\section*{Cooling of a sputtered vapour: a two-exit collision model}

Aluminium vapour at 3000 K enters neon process gas at 300 K and 5 Pa. Its cooling rate follows from a model with one relative speed and two exit states. The model is solved first and then compared with the full average over Maxwellian velocities.

\subsection*{Premises and symbols}

Metal atoms have mass $m$ and temperature $T_1$; gas atoms have mass $M$ and temperature $T_2$. Both populations are uniform, have no drift, and keep Maxwellian velocity distributions. The metal is dilute: metal--metal collisions are left out, and the gas density $n$ and temperature $T_2$ stay fixed. Collisions are elastic between hard spheres of total cross-section $\sigma=\pi d^2$, where $d$ is the distance between centres at contact.

Define the velocity variances per Cartesian component, and their sum:
\begin{equation}
\alpha_1=\frac{kT_1}{m},\qquad \alpha_2=\frac{kT_2}{M},\qquad s^2=\alpha_1+\alpha_2 .
\end{equation}
The relative velocity $\mathbf g=\mathbf v_1-\mathbf v_2$ is Gaussian with variance $s^2$ per component. Its mean magnitude and the collision frequency of one metal atom are
\begin{equation}
\bar c=\sqrt{\frac{8}{\pi}}\,s=\sqrt{\frac{8k}{\pi}\left(\frac{T_1}{m}+\frac{T_2}{M}\right)},\qquad \nu=n\sigma\bar c .
\end{equation}

\subsection*{The model: one speed, two exits}

Let every collision be collinear, with relative velocity $g_*=2s$. Divide this velocity between the partners in proportion to their variances:
\begin{equation}
v_1=\frac{\alpha_1}{s^2}\,g_*,\qquad v_2=-\frac{\alpha_2}{s^2}\,g_* .
\end{equation}
The centre-of-mass velocity is then
\begin{equation}
V=\frac{mv_1+Mv_2}{m+M}=\frac{k(T_1-T_2)}{(m+M)s^2}\,g_* .
\end{equation}
An elastic collision keeps $V$ and the magnitude of the relative velocity. Along a line this leaves two exits: the relative velocity stays $g_*$ or becomes $-g_*$. Give each exit probability $1/2$.

Since $v_1=V+Mg_*/(m+M)$, the first exit changes no energy. The second changes the metal atom's energy by $-2\mu Vg_*$, where $\mu=mM/(m+M)$. The mean over the two exits is
\begin{equation}
\overline{\Delta E}=-\mu Vg_*=-\frac{4mM}{(m+M)^2}\,k(T_1-T_2).
\end{equation}
Collisions occur at the rate $\nu$. Assign the mean energy $\tfrac32kT_1$ of three-dimensional motion to the metal atom, so that $\tfrac32k\,dT_1/dt=\nu\,\overline{\Delta E}$. The model gives
\begin{equation}
\frac{dT_1}{dt}=-\kappa\,n\sigma\bar c\,(T_1-T_2),\qquad
\kappa=\frac{8}{3}\,\frac{mM}{(m+M)^2}.
\end{equation}

\subsection*{Numbers for one collision}

The masses are 26.98 amu for aluminium and 20.18 amu for neon. The cross-section is an assumed model parameter, $\sigma=$ 0.3 nm$^2$. The ideal-gas law $n=p/(kT_2)$ gives a neon density of 1.21 × 10¹⁵ cm$^{-3}$. At the start, the relative speed in the model is $g_*=$ 2050 m/s.

\begin{center}
\begin{tabular}{lcc}
\hline
State & Al velocity (m/s) & Ne velocity (m/s)\\
\hline
Before collision & 1810 & −241\\
Exit with $g_*$ & 1810 & −241\\
Exit with $-g_*$ & 53.8 & 2100\\
\hline
\end{tabular}
\end{center}

The reversed exit takes 0.456 eV from the aluminium atom, so the mean loss per collision is 0.228 eV. With $\nu=$ 0.592 $\mu$s$^{-1}$, the initial cooling rate is 1040 K/$\mu$s.

\subsection*{Comparison with the full Maxwellian average}

In three dimensions a collision turns $\mathbf g$ into $\mathbf g'$ of equal magnitude. The metal atom's energy changes by $\mu\mathbf V\cdot(\mathbf g'-\mathbf g)$. For impact parameter $\beta$, hard spheres deflect $\mathbf g$ by an angle $\chi$ with $\beta=d\cos(\chi/2)$. Hence
\begin{equation}
\langle\cos\chi\rangle=\int_0^d\frac{2\beta}{d^2}\left(\frac{2\beta^2}{d^2}-1\right)d\beta=0 .
\end{equation}
The component of $\mathbf g'$ along $\mathbf g$ therefore averages to zero, and the transverse components do so by symmetry about $\mathbf g$. The two equally likely exits reproduce this zero mean. What remains is
\begin{equation}
\frac{3}{2}k\frac{dT_1}{dt}=-n\sigma\mu\,\langle g\,\mathbf V\cdot\mathbf g\rangle .
\end{equation}

To average over velocities, introduce
\begin{equation}
\mathbf W=\frac{\alpha_2\mathbf v_1+\alpha_1\mathbf v_2}{s^2},\qquad
\mathbf v_1=\mathbf W+\frac{\alpha_1}{s^2}\mathbf g,\qquad
\mathbf v_2=\mathbf W-\frac{\alpha_2}{s^2}\mathbf g .
\end{equation}
The covariance of like components of $\mathbf W$ and $\mathbf g$ is $(\alpha_2\alpha_1-\alpha_1\alpha_2)/s^2=0$. Unlike components are also uncorrelated. Since the variables are jointly Gaussian, $\mathbf W$ and $\mathbf g$ are independent, and $\mathbf W$ has zero mean. Its contribution to $\langle g\,\mathbf V\cdot\mathbf g\rangle$ vanishes, so setting it to zero in the model leaves the mean energy transfer unchanged. Thus
\begin{equation}
\langle g\,\mathbf V\cdot\mathbf g\rangle=\frac{k(T_1-T_2)}{(m+M)s^2}\,\langle g^3\rangle,\qquad
\langle g^3\rangle=8\sqrt{\frac{2}{\pi}}\,s^3=4s^2\bar c .
\end{equation}
Substitution gives
\begin{equation}
\frac{dT_1}{dt}=-\frac{8}{3}\,\frac{mM}{(m+M)^2}\,n\sigma
\sqrt{\frac{8k}{\pi}\left(\frac{T_1}{m}+\frac{T_2}{M}\right)}\,(T_1-T_2),
\end{equation}
which is the model's equation, factor for factor.

The choice $g_*=2s$ is now explained. Collisions select pairs in proportion to $g$, so the mean square relative speed per collision is $\langle g^3\rangle/\langle g\rangle=4s^2$. The unweighted mean square, $3s^2$, would give a prefactor of 2 in place of $8/3$.

\subsection*{Cooling in closed form}

Let $T_0$ be the initial metal temperature and $N(t)=\int_0^t n\sigma\bar c\,dt'$ the mean number of collisions per metal atom. Then $dT_1/dN=-\kappa(T_1-T_2)$, and
\begin{equation}
T_1-T_2=(T_0-T_2)\,e^{-\kappa N}.
\end{equation}
For aluminium in neon $\kappa=$ 0.653, so the temperature difference falls by a factor $e$ in $1/\kappa=$ 1.53 collisions.

For the time dependence, let $\bar c_\infty$ be the value of $\bar c$ at $T_1=T_2$. The rate equation becomes
\begin{equation}
\frac{d\bar c}{dt}=-\frac{\kappa n\sigma}{2}\left(\bar c^{\,2}-\bar c_\infty^{\,2}\right).
\end{equation}
For $T_0>T_2$ its solution is $\bar c=\bar c_\infty\coth(\omega t+z)$, or
\begin{equation}
T_1(t)=T_2\left[1+\frac{1+m/M}{\sinh^2(\omega t+z)}\right],\qquad
\omega=\frac{\kappa n\sigma\bar c_\infty}{2},
\end{equation}
\begin{equation}
\sinh z=\sqrt{\frac{(1+m/M)\,T_2}{T_0-T_2}},\qquad z>0 .
\end{equation}

\begin{center}
\begin{tabular}{ccc}
\hline
$T_1$ reached (K) & Mean collisions $N$ & Time ($\mu$s)\\
\hline
1500 & 1.24 & 2.45\\
600 & 3.37 & 8.22\\
330 & 6.89 & 20.4\\
\hline
\end{tabular}
\end{center}

These times belong to the model with the assumed cross-section. The collision numbers do not contain $\sigma$ or the pressure. At fixed $T_2$, the times scale as $1/(p\sigma)$, so doubling the neon pressure halves each time and leaves each collision number unchanged.

The relaxation rate of the temperature difference, $\kappa n\sigma\bar c$, falls as the vapour cools. Its reciprocal grows from 2.59 $\mu$s at the start to $1/(2\omega)=$ 5.70 $\mu$s as $T_1$ approaches $T_2$.

The closed-form solution for $T_1(t)$ is plotted as the difference $T_1-T_2$ on a logarithmic scale, for $T_0=$ 3000 K, $T_2=$ 300 K, a neon pressure of 5 Pa and $\sigma=$ 0.3 nm$^2$. It starts along the exponential with the initial relaxation rate, then bends away and joins the slower exponential with rate $2\omega$. Keeping the initial rate constant would therefore make the vapour cool too quickly.

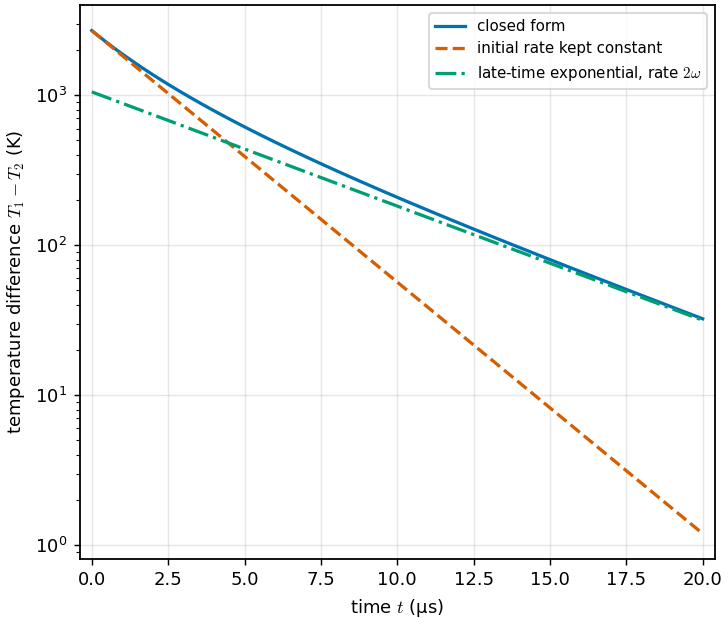

